You read the higher shoulder of the purple curve as a denser background of deep states, roughly five times denser than for the teal one. The shoulder height, though, counts all the states still deeper than that point, so it mixes density with energy range. The density itself can be recovered from the part of each curve to the right of the shoulder.

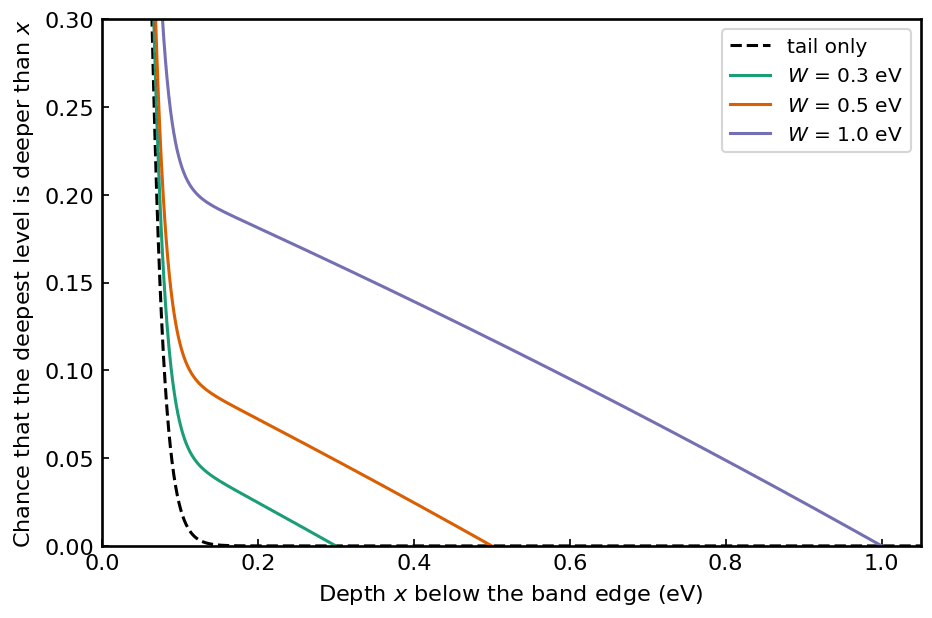

Start with a comparison at equal distance from the feet, where the solid curves reach zero. Read the orange curve at $x=0.2$ eV, then the purple one at $x=0.7$ eV. Both points lie 0.3 eV short of their own foot, and you should find the same height. Away from the steep rise at the left, sliding one curve sideways by the difference in $W$ lays it on the other. The three backgrounds therefore share one density and differ only in how far down they extend.

To get its value, call the density $\rho$, in states per eV in the whole channel. These are model curves for independently placed levels whose number fluctuates as a Poisson variable. Beyond about 0.2 eV the exponential tail contributes almost nothing, so the expected number of levels deeper than $x$ is $\rho(W-x)$. The plotted chance $P$ is one minus the probability of finding none:

$$P=1-e^{-\rho(W-x)}\quad\Rightarrow\quad \rho=\frac{-\ln(1-P)}{W-x}.$$

On the purple curve at $x=0.2$ eV, I read $P\approx0.18$. This gives

$$\rho\approx\frac{-\ln 0.82}{0.8\ \text{eV}}\approx0.25\ \text{eV}^{-1}.$$

Now put the common height you found above into the same formula, with 0.3 eV in the denominator. It should return the same density within reading error.

The logarithm matters. A straight chord from that purple point to the foot has a slope of only $0.18/0.8\approx0.23$ per eV in magnitude. The purple line is slightly bowed, and is steepest at its foot. That bow doesn't require a density that varies with energy: when a channel holds two deep states, only the deeper one decides the outcome, so the chance grows more slowly than the expected number. With Poisson statistics, a flat density produces just this curvature.

For a material density, divide by the channel volume. The model channel measures $50\times50\times10$ nm³, or $2.5\times10^{-17}$ cm³, so

$$\frac{0.25\ \text{eV}^{-1}}{2.5\times10^{-17}\ \text{cm}^3}=10^{16}\ \text{cm}^{-3}\,\text{eV}^{-1}.$$

That is the background put into the model, a rough figure for an amorphous oxide semiconductor rather than a measurement. The curve thus gives you two parameters separately: the position of the foot is $W$, and the steepness there is $\rho$.